# How the reset current follows the ambient temperature

**Student:** Melting sets the reset current, and the melting temperature doesn't move when the room warms up. So why should the current change?

**Lecturer:** Because the current supplies the temperature *rise*, and the rise starts from ambient. Take a line of phase-change material with length $L$ and cross-section $A$. Its electrical resistivity $\rho$ and thermal conductivity $\kappa$ depend neither on temperature nor on phase. Both ends are held at the ambient temperature $T_a$, no heat leaves through the sides, the current $I$ is uniform over the cross-section, and Joule heat is the sole source.

## Problem 1: The temperature profile

Find the steady temperature along the line, and write the rise at its centre through the electrical resistance $R_e=\rho L/A$ and a thermal resistance $R_{th}$, defined as the centre's rise divided by the total Joule power.

**Solution.** The Joule heat per volume is $\rho I^2/A^2$, so the steady heat balance is

$$\kappa\,\frac{d^2T}{dx^2}+\frac{\rho I^2}{A^2}=0,\qquad T(0)=T(L)=T_a .$$

Integrating twice and fitting both ends gives

$$T(x)=T_a+\frac{\rho I^2}{2\kappa A^2}\,x(L-x).$$

At $x=L/2$ the rise is $\rho I^2L^2/(8\kappa A^2)$. Dividing by the power $I^2R_e$ gives

$$R_{th}=\frac{L}{8\kappa A},\qquad T(L/2)-T_a=I^2R_eR_{th}.$$

**Student:** That tells me when one point reaches melting. A reset needs a melted region that blocks the line over some length.

**Lecturer:** Then let us prescribe the length. By convention, the reset current $I_m$ is here the steady current that holds a chosen central fraction $f$ of the line at or above the melting temperature $T_m$.

## Problem 2: Melting a prescribed fraction

Find $I_m$ for $0\le f<1$ and $T_a<T_m$.

**Solution.** The edges of the central fraction lie at $x=(1\pm f)L/2$. There

$$x(L-x)=\frac{L^2}{4}(1-f^2),$$

so the rise at the edges is $I^2R_eR_{th}(1-f^2)$. The profile falls from the centre towards both ends, so the whole fraction is at or above $T_m$ once its edges reach $T_m$. Hence

$$I_m=\sqrt{\frac{T_m-T_a}{R_eR_{th}(1-f^2)}} .$$

**Student:** You left out the latent heat.

**Lecturer:** In the steady state the melt front stands still. No material changes phase, so no latent heat is taken up, and the heat flux is continuous across the front.

**Student:** Fine, but my cell is a small heater under a dome, not a line.

## Problem 3: A cell of another shape

Show that $I_m^2\propto T_m-T_a$ also holds for a cell of any shape. The electrical conductivity $\sigma$ and the thermal conductivity $\kappa$ may vary from place to place, but not with temperature, phase or current. Each part of the surface is either held at $T_a$ or thermally insulated, and at least one part is held at $T_a$.

**Solution.** With $\sigma$ fixed, the current density is proportional to the total current: $\mathbf j=I\,\mathbf g(\mathbf r)$. The heat balance is

$$\nabla\cdot(\kappa\nabla T)+\frac{I^2|\mathbf g|^2}{\sigma}=0 .$$

Let $\theta(\mathbf r)$ solve

$$\nabla\cdot(\kappa\nabla\theta)+\frac{|\mathbf g|^2}{\sigma}=0,$$

with $\theta=0$ on the parts held at ambient and no flux through the insulated parts. Then

$$T(\mathbf r)=T_a+I^2\theta(\mathbf r)$$

satisfies the heat balance and every boundary condition, and the solution of this linear problem is unique. Let the region to be melted be the one where $\theta\ge\theta_*$, with $\theta_*>0$. Its edge reaches $T_m$ when

$$I_m^2\,\theta_*=T_m-T_a .$$

The shape enters through $\theta_*$, which does not contain $T_a$. For the line, $\theta_*=R_eR_{th}(1-f^2)$.

**Student:** So if I compare the same cell at two ambients, the shape drops out?

**Lecturer:** Yes, provided that you ask for the same melted region both times.

## Problem 4: The ratio and the slope

For a fixed cell and a fixed melted region, find the ratio of the reset currents at ambients $T_a$ and $T_0$, both below $T_m$. Then find the relative change of $I_m$ per kelvin of ambient temperature.

**Solution.** Dividing the condition of Problem 3 at $T_a$ by the same condition at $T_0$ cancels $\theta_*$:

$$\boxed{\frac{I_m(T_a)}{I_m(T_0)}=\sqrt{\frac{T_m-T_a}{T_m-T_0}}}$$

For the slope, take the logarithm, $\ln I_m=\tfrac12\ln(T_m-T_a)-\tfrac12\ln\theta_*$, in which each argument stands for its value in a fixed unit. Differentiation gives

$$\boxed{\frac{d\ln I_m}{dT_a}=-\frac{1}{2(T_m-T_a)}}$$

**Student:** Then I'll take the slope at $T_0$, multiply by the temperature step, and forget the square root.

**Lecturer:** Test that for a warmer ambient. Put $y=(T_a-T_0)/(T_m-T_0)$, with $0<y<1$. Your straight line gives the ratio $1-y/2$, and the formula gives $\sqrt{1-y}$. Since

$$\left(1-\frac y2\right)^2-(1-y)=\frac{y^2}{4}>0,$$

your line gives too large a current. The slope steepens as $T_a$ approaches $T_m$.

**Student:** Suppose I don't adjust anything. I set the current at $T_0$ and leave it there.

## Problem 5: The current left unchanged

The line of Problem 1 is driven by the current that melts the fraction $f_0$ at ambient $T_0$. What fraction $f_a$ is molten at ambient $T_a$, where $T_0<T_a<T_m$?

**Solution.** The current satisfies two conditions:

$$I^2R_eR_{th}(1-f_0^2)=T_m-T_0,\qquad I^2R_eR_{th}(1-f_a^2)=T_m-T_a .$$

Dividing the second by the first gives

$$f_a=\sqrt{1-(1-f_0^2)\,\frac{T_m-T_a}{T_m-T_0}} .$$

The temperature ratio is below 1, so $f_a>f_0$: the unchanged current melts a longer piece.

**Student:** Now give me numbers for a Ge₂Sb₂Te₅ memory.

**Lecturer:** I'll give you numbers for a model cell of that kind. Its parameters are assumed, so the results belong to the model.

## Problem 6: A model Ge₂Sb₂Te₅ cell at 85 °C and 25 °C

A line cell has an assumed melting temperature of 900 K, an assumed electrical resistance of 5000 Ω and an assumed thermal resistance of 4 × 10⁶ K/W. A reset is to melt an assumed central fraction $f_0=$ 0.5. Compare the reset currents at the two ambients, and find what the current set at 25 °C does at 85 °C.

**Solution.** With 0 °C equal to 273.15 K, the ambients are $T_0=$ 298.15 K and $T_a=$ 358.15 K. The rises needed at the edges of the melted piece are then:

| Ambient | $T_m-T_{\text{ambient}}$ | Reset current | Slope of $\ln I_m$ |
|---|---|---|---|
| 25 °C | 601.85 K | 0.2003 mA | −0.0831 % per K |
| 85 °C | 541.85 K | 0.1901 mA | −0.0923 % per K |

The currents come from Problem 2 and the slopes from Problem 4. The ratio is

$$\frac{I_m(T_a)}{I_m(T_0)}=\sqrt{\frac{T_m-T_a}{T_m-T_0}}=$$ 0.9488.

The reset current is therefore lower by 5.12 % at the warmer ambient. With $R_e$ fixed, the Joule power $I_m^2R_e$ scales as the square of this ratio and is lower by 9.97 %.

If the current set at 25 °C is kept at 85 °C, Problem 5 gives a molten fraction of 0.570 in place of 0.5.

**Student:** My straight line gives a ratio of 0.9502.

**Lecturer:** Which is above 0.9488, as the inequality demands.

How does the error of your straight line grow as the ambient gets warmer? The plot shows both current ratios against $T_a$ for the same cell and the same melted region, with $T_0$ fixed at 25 °C and $T_m$ at 900 K. At 85 °C the two curves nearly coincide, but further up the square root bends down ever more steeply and leaves your line well above it.

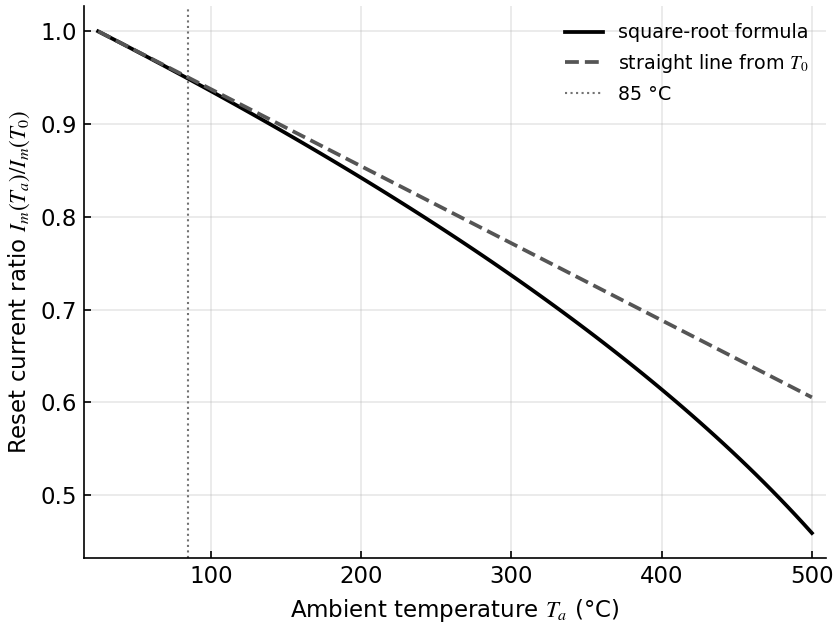

**Student:** But you assumed the melting temperature. The whole answer hangs on it.

**Lecturer:** Then follow the dependence. The squared ratio is

$$1-\frac{T_a-T_0}{T_m-T_0},$$

which grows with $T_m$ when $T_a>T_0$. With an assumed 850 K in place of 900 K the current ratio is 0.9441, and with an assumed 950 K it is 0.9529. Any melting temperature between these two gives a ratio between these two results.

**Student:** And the two resistances?

**Lecturer:** They set the currents in milliamperes, but they cancel in the ratio. What has to hold is that they stay the same at both ambients. If they do, the warmer cell needs less current because it has a smaller rise to make.